Dear colleague,

The first calculation in this letter is wrong. It takes the Frosch–Foley constant b for the Fermi-contact constant b_F of a ²Σ state, and so reaches a wrong hyperfine splitting, a wrong s character and a wrong crossover between coupling cases.

Conventions and model

Energies are divided by h, and angular momenta are in units of ħ. The molecule has electron spin S = 1/2, one nuclear spin I ≥ 1/2 and rotational angular momentum N, with z along the bond. I keep one vibrational level, drop matrix elements between different N, and measure energies from the rotational energy of each N. Without quadrupole and nuclear spin–rotation terms, the Hamiltonian in Frosch–Foley form is

H = γ N·S + b I·S + c I_z S_z.   (1)

I take the spin–rotation constant γ and both g factors, g_s and g_N, positive. The last two terms form a hyperfine tensor with A_xx = A_yy = b and A_zz = b + c. For one unpaired electron with axially symmetric density ρ = |ψ|², the contact and dipole–dipole interactions give

A_ij = K[(8π/3) ρ(0) δ_ij + ⟨(3n_i n_j − δ_ij)/r³⟩].   (2)

Here K = (μ₀/4π) g_s μ_B g_N μ_N/h, r is the distance from the nucleus, n is the unit vector towards the electron, and the angular integral is done first. The first term defines the contact constant,

b_F = (2μ₀/3) g_s μ_B g_N μ_N ρ(0)/h.   (3)

Let ψ consist of one atomic s orbital with weight w, plus orthogonal functions that vanish at the nucleus. If A_iso is the contact constant of an electron wholly in that s orbital, (3) gives the s character as w = b_F/A_iso.

In case (bβS) the spins couple first, G = I + S, and F = N + G. In case (bβJ) the order is J = N + S, then F = J + I.

For your ¹³CO⁺ X ²Σ⁺ I substitute a model radical with these assumed parameters: I = 1/2, b = 1450 MHz, c = 150 MHz, γ = 250 MHz, A_iso = 3800 MHz, g_s = 2 and g_N = 1.4. Every number below belongs to this model.

The wrong attempt

(W1) The term c I_z S_z refers to the bond axis, which tumbles, so it averages to zero. What remains, b I·S, is the contact interaction.

(W2) Since 2 I·S = G(G+1) − I(I+1) − 3/4, the levels G = I ± 1/2 are split by b(I + 1/2) = 1450 MHz.

(W3) Putting b into (3) gives ρ(0) = 1.296 a₀⁻³, with a₀ the Bohr radius, and the s character is b/A_iso = 38.2%.

(W4) The spin–rotation splitting γ(N + 1/2) equals the hyperfine splitting at N = b(I + 1/2)/γ − 1/2 = 5.30.

All four numerical results are wrong.

The symptom

Try the recipe on a pure p orbital pointing along the bond. Its density is proportional to cos²θ and vanishes at the nucleus, so its s character is zero. The angular averages are ⟨n_z²⟩ = 3/5 and ⟨n_x²⟩ = 1/5, and (2) gives

b = −(2/5) K⟨r⁻³⟩,   c = (6/5) K⟨r⁻³⟩.   (4)

Line (W3) then returns a negative w, although w is the squared modulus of an amplitude.

The mistake would also show in your spectrum of the model radical. Diagonalising (1) for N = 0 gives an interval of 1500 MHz, whereas (W2) predicts 1450 MHz from the same constants.

The faulty line

It is (W1). With k the unit vector along the bond, I_z S_z = (I·k)(S·k). An isotropic average gives ⟨k_i k_j⟩ = δ_ij/3, so I_z S_z averages to I·S/3, which is not zero. The term with zero average is the traceless combination I_z S_z − I·S/3.

The trace of (2) says the same. Because n is a unit vector, the dipolar part has no trace, and A_xx + A_yy + A_zz = 3b + c = 3b_F. Hence

b_F = b + c/3.   (5)

The constant b is the coupling perpendicular to the bond and contains a dipolar share −c/3. For the p orbital, (4) and (5) give b_F = 0, as required.

The mended derivation

Use (5) to regroup (1):

H = b_F I·S + γ N·S + c(I_z S_z − I·S/3).   (6)

Suppose that b_F(I + 1/2) is much larger than γ(N + 1/2), and that b_F is much larger than |c|. The first term then fixes the states, G is a good quantum number to leading order, and

E(G) = (b_F/2)[G(G+1) − I(I+1) − 3/4].   (7)

This gives E(I + 1/2) = b_F I/2 and E(I − 1/2) = −b_F(I + 1)/2, so the splitting is

ΔE = b_F(I + 1/2).   (8)

By the addition theorem for spherical harmonics, the bond direction is isotropic when averaged over the projections of a given N. The vector N averages to zero as well. The last two terms of (6) therefore have zero trace within each group of given N and G, and to first order (7) is the mean of that group with weights 2F + 1. For N = 0 both terms vanish, and (7) gives the levels themselves.

The term γ N·S alone has eigenvalues γN/2 and −γ(N + 1)/2, for J = N + 1/2 and J = N − 1/2. Equating their separation γ(N + 1/2) to (8) places the crossover to case (bβJ) near

N = b_F(I + 1/2)/γ − 1/2.   (9)

For I = 1/2 you can follow the change of coupling in closed form. Take N ≥ 1. The levels F = N ± 1 each have a definite G and a definite J, so the change takes place in the two states with F = N, which have G = 1 and G = 0.

The last term of (6) now equals (c/2)(G_z² − G²/3). It does not mix different G and vanishes for G = 0. In the state G = 1, F = N, the amplitude of G_z = 0 is proportional to the Clebsch–Gordan coefficient ⟨N 0, 1 0|N 0⟩, which is zero. Thus G_z² = 1 there, and the term contributes c/6.

Within G = 1 the projection theorem replaces S by G/2, and N·G = −1 for F = N. The diagonal elements of γ N·S are therefore −γ/2 for G = 1 and zero for G = 0. Its determinant must be the product of its eigenvalues, −γ²N(N+1)/4, which fixes the off-diagonal element up to a phase. With indexes denoting G,

H₁₁ = b_F/4 + c/6 − γ/2,
H₀₀ = −3b_F/4,
H₁₀ = (γ/2)√[N(N+1)].

Writing D = b_F + c/6, the two levels are separated by

√[D² − Dγ + γ²(N + 1/2)²].   (10)

Express the hyperfine and spin–rotation parts of this block each as a constant plus a vector multiplying the Pauli matrices. The first vector has length D/2 and defines the G states; the second has length γ(N + 1/2)/2 and defines the J states. Their sum bisects the angle between them when the lengths are equal. Treating N as continuous, the eigenstates thus lie midway between the two coupling cases at

N = D/γ − 1/2,   (11)

which reduces to (9) when c/6 is dropped beside b_F.

The plot below shows the separation (10) of the two F = N levels against N, treated as continuous, for b = 1450 MHz, c = 150 MHz and γ = 250 MHz. The separation starts near the hyperfine splitting and bends towards the spin–rotation splitting γ(N + 1/2) as N grows, with the midway point (11) marked at N = 5.60. The line γ(N + 1/2) meets the wrong splitting (W2) at N = 5.30 and the mended splitting (8) at N = 5.50, a small shift beside the range of N over which the coupling changes.

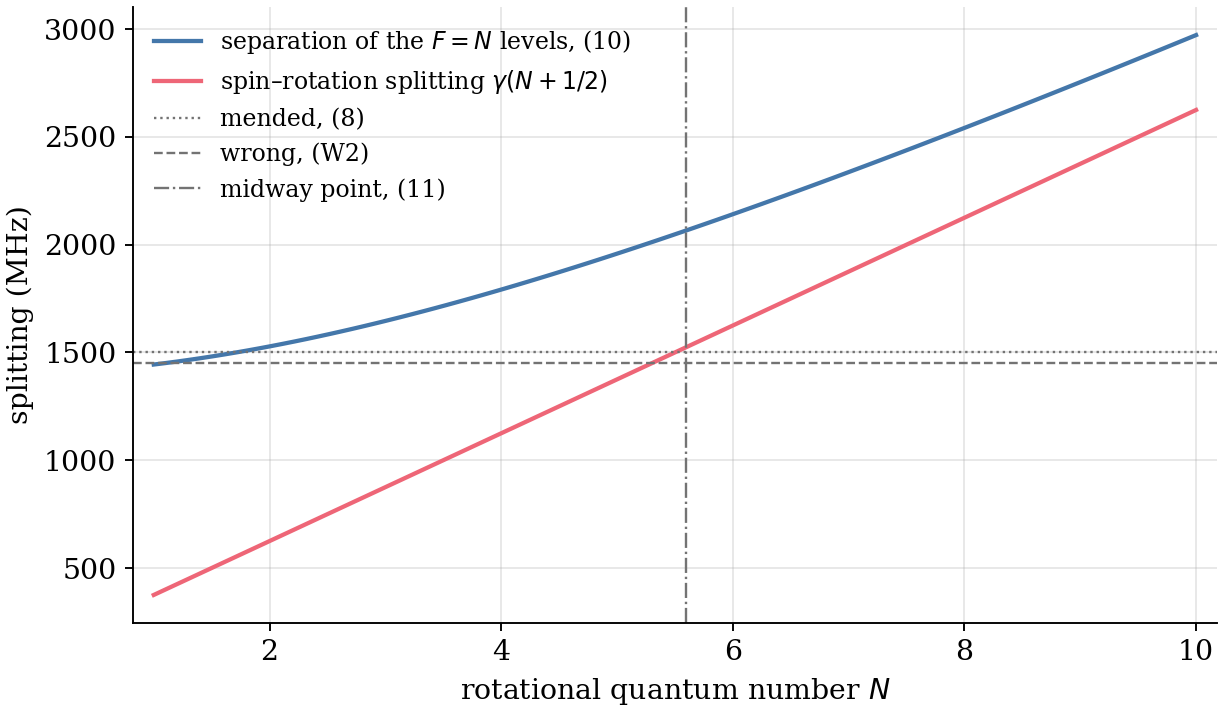

The size of the error

In the model c/3 = 50 MHz, so b_F = 1500 MHz. The results compare as follows.

Splitting at N = 0: wrong 1450 MHz, mended 1500 MHz.
Density ρ(0): wrong 1.296 a₀⁻³, mended 1.340 a₀⁻³.
s character: wrong 38.2%, mended 39.5%.
Crossover from (9): wrong 5.30, mended 5.50.

The first three quantities are proportional to the contact constant, so each comes out too small by the same fraction, c/(3b_F) = 3.33%. At N = 0 the wrong attempt puts G = 0 too high by c/4 = 37.5 MHz and G = 1 too low by c/12 = 12.5 MHz.

The slip lowers the crossover by c/(3γ) = 0.20. Keeping the traceless term, as in (11), moves the mended value up by a further c/(6γ) = 0.10, to 5.60. All three crossover values lie between N = 5 and N = 6, so the rotational level at which the coupling changes would not reveal the slip to you in this model. The N = 0 interval does reveal it, provided you determine that interval to better than 50 MHz.